**Action functionals on the time contour and the linearised Sham–Schlüter equation**

A diagrammatic approximation for interacting electrons can be turned into a causal exchange-correlation potential for time-dependent density functional theory. The derivation below starts from the Klein functional and ends with a random-phase (RPA) potential for two electrons on a model pair of traps in a gate oxide.

**1. Premises and conventions**

Units are ħ = electron mass = elementary charge = 1 until section 7.

- The contour C runs from t₀ forward to T, back to t₀, and then down to t₀ − iβ. Its points are called z, and 1 stands for (r₁, σ₁, z₁).
- The system starts in equilibrium. Potentials v(1) and densities n(1) are spin-resolved.
- The interaction is instantaneous: w(1,2) = δ(z₁,z₂) w(r₁ − r₂), with w even.
- The Green function is G(1,2) = −i⟨T_C ψ(1)ψ†(2)⟩. With 1⁺ infinitesimally later than 1 on C, n(1) = −iG(1,1⁺).
- G₀⁻¹ = i∂_z − h, where h contains the external potential v but no interaction. Dyson's equation is G⁻¹ = G₀⁻¹ − Σ.
- Φ[G] is a sum of closed diagrams made of G and w, weighted so that δΦ/δG(2,1) = Σ(1,2).
- For the chosen initial state, n fixes the Kohn–Sham potential v_s up to a function of z for each spin, and the functional derivatives used below exist.

**2. The Klein functional**

Define

A[G; v] = −iΦ[G] + i Tr(G₀⁻¹G − 1) + i Tr ln(−G⁻¹).

Its variation with G is

δA = i Tr{(−Σ + G₀⁻¹ − G⁻¹) δG},

which vanishes when Dyson's equation holds. At that point the change with v comes from G₀⁻¹ alone. Since δG₀⁻¹ = −δv,

δA = −i∫d1 δv(1) G(1,1⁺) = ∫d1 n(1) δv(1).

The stationary value therefore generates the density, as the action i ln Z does.

**3. Restriction to Kohn–Sham Green functions**

Insert G_s, the Green function of non-interacting electrons in a local potential v_s. Then G₀⁻¹ = G_s⁻¹ + v_s − v, so

i Tr(G₀⁻¹G_s − 1) = i∫d1 (v_s − v)(1) G_s(1,1⁺) = ∫d1 n(v − v_s).

Write A_s[v_s] = i Tr ln(−G_s⁻¹). By the variation of section 2 without interaction, δA_s/δv_s = n.

The Hartree diagram is Φ_H = −(i/2)∫∫ G(1,1⁺) w(1,2) G(2,2⁺) = (i/2)∫∫ n w n. It contributes −iΦ_H = ½∫∫ n w n. Let Φ_xc be the rest of Φ. Then

A = A_s[v_s] − ∫n v_s + ∫n v + ½∫∫ n w n + A_xc[n],

**A_xc[n] = −iΦ_xc[G_s].**

The first two terms form a Legendre transform whose derivative with respect to n is −v_s. Stationarity in n gives

v_s = v + v_H + v_xc, with v_xc(1) = δA_xc/δn(1).

**4. The linearised Sham–Schlüter equation**

Vary v_s. From G_s⁻¹ = i∂_z − h_s follows δG_s = G_s δv_s G_s. Two consequences are needed.

First, the density response is

χ_s(1,2) = δn(1)/δv_s(2) = −iG_s(1,2)G_s(2,1),

which is symmetric in 1 and 2.

Second, the chain rule for A_xc can be written in two ways:

- through the density: δA_xc/δv_s(1) = ∫d2 χ_s(1,2) v_xc(2);
- through the Green function: δA_xc/δv_s(1) = −i∫d2 d3 Σ_xc(2,3) G_s(3,1) G_s(1,2).

Equating them gives

**∫d2 χ_s(1,2) v_xc(2) = −i∫d2 d3 G_s(1,2) Σ_xc[G_s](2,3) G_s(3,1⁺).**

Equivalently, the first-order density change caused by replacing v_xc with Σ_xc is zero.

**5. Why the contour removes the causality paradox**

Suppose v_xc(t) were the derivative of an action on the ordinary time axis. Its kernel δv_xc(t)/δn(t′) would then be a second derivative, symmetric in t and t′. Causality makes the kernel vanish for t′ > t, and symmetry would make it vanish for t′ < t as well, so no memory could survive.

On C, symmetry refers to contour points. Take a physical perturbation δv, equal on both real-time branches and zero on the vertical track. Let χ^> and χ^< be χ_s with its first argument later or earlier on C. For a point at time t on the forward branch,

δn(t) = ∫_{t₀}^{t} χ^> δv dt′ + ∫_{t}^{T} χ^< δv dt′ − ∫_{t₀}^{T} χ^< δv dt′ = ∫_{t₀}^{t} (χ^> − χ^<) δv dt′.

The response is retarded although χ_s is symmetric on C.

The same cancellation works in every diagram of Σ_xc. Consider the internal vertex, or pair of vertices joined by w, with the latest real time. If that time exceeds t, moving it from the forward to the backward branch leaves its contour order relative to all other points unchanged. The integrand stays the same while dz changes sign, so the two parts cancel. Repeating the argument removes all times after t. The equation of section 4 therefore closes on times up to t, and v_xc(t) does not depend on the future.

**6. Two consequences**

*Zero net force.* Let R(z) be a smooth shift that is non-zero only inside an interval of one real-time branch. If φ(r,z) solves the Kohn–Sham equation with potential v_s, then

φ′(r,z) = exp(−iṘ·r) φ(r + R(z), z)

solves it with the local potential v_s(r + R, z) + R̈·r − ½Ṙ². The shifted Green function is thus again a Kohn–Sham one. Its phases cancel at each vertex of Φ_xc, where one line enters and one leaves. Its shifts are removed by r → r − R(z), which leaves w unchanged because both ends of w share the same z. Hence A_xc is invariant.

For an infinitesimal shift, δn = δR·∇n and

0 = δA_xc = ∫dz δR(z)·Σ_σ∫dr v_xc ∇n.

Since δR(z) is arbitrary, the space integral vanishes at each time. For densities that vanish at infinity, integration by parts gives **Σ_σ∫dr n∇v_xc = 0**.

*Exchange.* To first order in w,

Φ_x = (i/2)∫∫ G_s(1,2) w(1,2) G_s(2,1),

where both equal-time factors equal iγ and γ is the one-particle density matrix. Thus A_x = −½∫dz ∫∫ w|γ|², the exchange energy integrated along C, and Σ_x = −wγ is the Fock operator built from Kohn–Sham orbitals. With this Σ_x, the equation of section 4 is the time-dependent optimised effective potential (TDOEP) equation for exchange.

**7. The RPA functional in a static system**

Summing the ring diagrams gives Φ_xc = ½Tr ln(1 − wχ_s). Its derivative is Σ_xc(1,2) = iG_s(1,2)W(1,2), with W = w + wχ_sW. The first-order term is Φ_x, so correlation is

Φ_c = ½Tr[ln(1 − wχ_s) + wχ_s].

In a static system the two real-time branches cancel. The vertical track gives A_c = −iβE_c, hence E_c = Φ_c/β. For β → ∞ the sum over imaginary frequencies becomes an integral:

E_c = ∫_{−∞}^{∞} (dω/4π) tr[ln(1 − wχ_s(iω)) + wχ_s(iω)].

**8. Illustration: two electrons on a pair of oxide traps**

Two neighbouring traps in a gate oxide are modelled by one orbital each, so site sums replace space integrals. They hold two electrons of opposite spin in the ground state. The assumed parameters are a hopping energy t = 0.2 eV, an on-site interaction U = 0.6 eV and a Kohn–Sham level offset u = v_s₁ − v_s₂ = 0.3 eV. From here t is the hopping energy, and energies carry their units. The results are those of the model.

*Step 1: orbitals.* The Kohn–Sham matrix has diagonal elements ±u/2 and off-diagonal elements −t. Its level gap is D = √(u² + 4t²) = 0.500 eV. The occupation difference is Δn = n₁ − n₂ = −2u/D = −1.20.

*Step 2: response.* The transition density is t/D on one site and −t/D on the other. Let X be the matrix with diagonal elements 1 and off-diagonal elements −1. Summed over spin,

χ_s(iω) = −4t²X/[D(ω² + D²)].

X has eigenvalues 0 and 2, so

det(1 − Uχ_s) = (ω² + Ω²)/(ω² + D²), with Ω² = D² + 8Ut²/D.

This gives Ω = 0.796 eV.

*Step 3: correlation energy.* Using ∫dω ln[(ω² + Ω²)/(ω² + D²)] = 2π(Ω − D) and ∫dω/(ω² + D²) = π/D,

E_c = ½(Ω − D) − 2Ut²/D² = −0.0439 eV.

*Step 4: correlation potential.* At fixed electron number, δn₁ = −δn₂ = ½δ(Δn). Therefore the offset Δv_c = v_c₁ − v_c₂ obeys ½Δv_c = dE_c/d(Δn). Both E_c and Δn depend on u, with d(Δn)/du = −8t²/D³ and

dE_c/du = (u/D)(Ω − D)²(Ω + 3D/2)/(2D²Ω).

Their ratio gives

**Δv_c = −u(Ω − D)²(Ω + 3D/2)/(8t²Ω) = −0.160 eV.**

*Step 5: Hartree and exchange.* The Hartree potential is Un_i. The Fock operator is already local here, Σ_x = −Un_i/2 on site i, so it solves the exchange equation directly. Hence Δv_H = UΔn and Δv_x = −UΔn/2.

| Contribution to the offset, site 1 minus site 2 | Value (eV) |
|---|---|
| Hartree, Δv_H | −0.720 |
| Exchange, Δv_x | 0.360 |
| RPA correlation, Δv_c | −0.160 |
| External, u − Δv_H − Δv_x − Δv_c | 0.820 |
| Kohn–Sham, u | 0.3 |

*Step 6: check with the Sham–Schlüter equation.* The correlation part of W is −2λ²ΩX/(ω² + Ω²), with λ² = 2U²t²/(DΩ). Let P_g and P_e project on the lower and upper orbital, and let S = diag(1, −1). With energies measured from mid-gap, the frequency integral of G_sW gives

Σ_c(iω) = λ²[S P_g S/(iω + D/2 + Ω) + S P_e S/(iω − D/2 − Ω)].

For site 1, summed over spin, the equation of section 4 reads

−(4t²/D³)Δv_c = 2∫(dω/2π)[G_s(iω)Σ_c(iω)G_s(iω)]₁₁.

The left side is 0.20451. Numerical integration of the right side gives 0.20451.

Site 2 has the lower Kohn–Sham level and the larger occupation. Exchange lowers its level relative to site 1, and RPA correlation raises it, cancelling part of the exchange offset. The energy derivative and the Sham–Schlüter equation yield the same correlation potential.

The correlation offset is largest in magnitude at an intermediate u and then fades, while the exchange offset keeps growing, so the cancellation matters less at large u. The curves show Δv_x, Δv_c and their sum against the Kohn–Sham level offset, with t = 0.2 eV and U = 0.6 eV held fixed. The vertical line marks the value u = 0.3 eV used above.

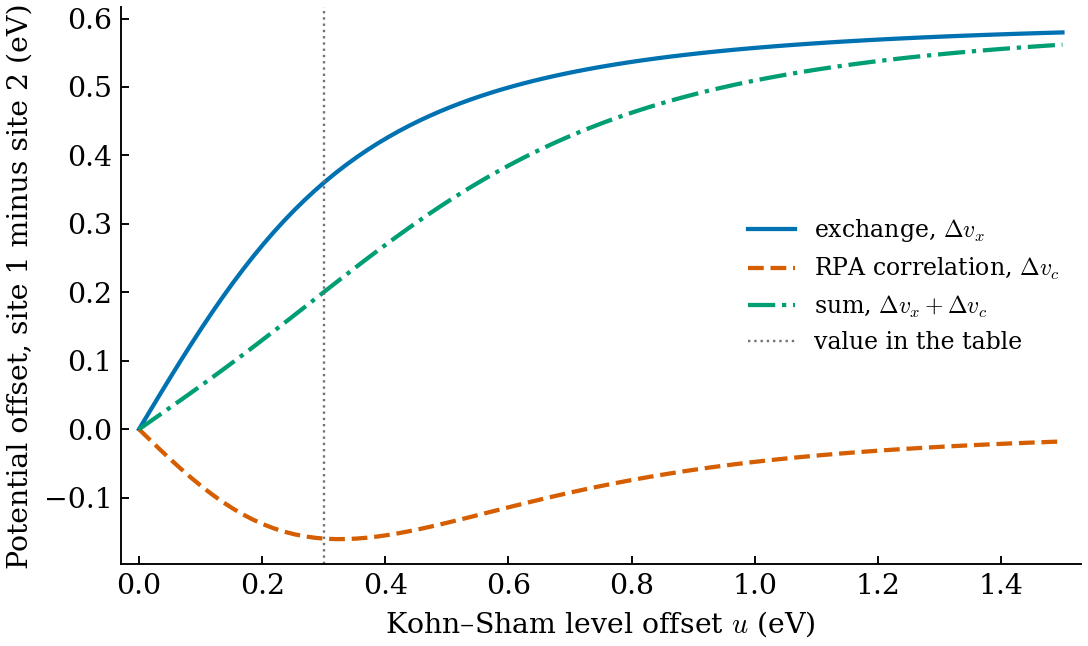

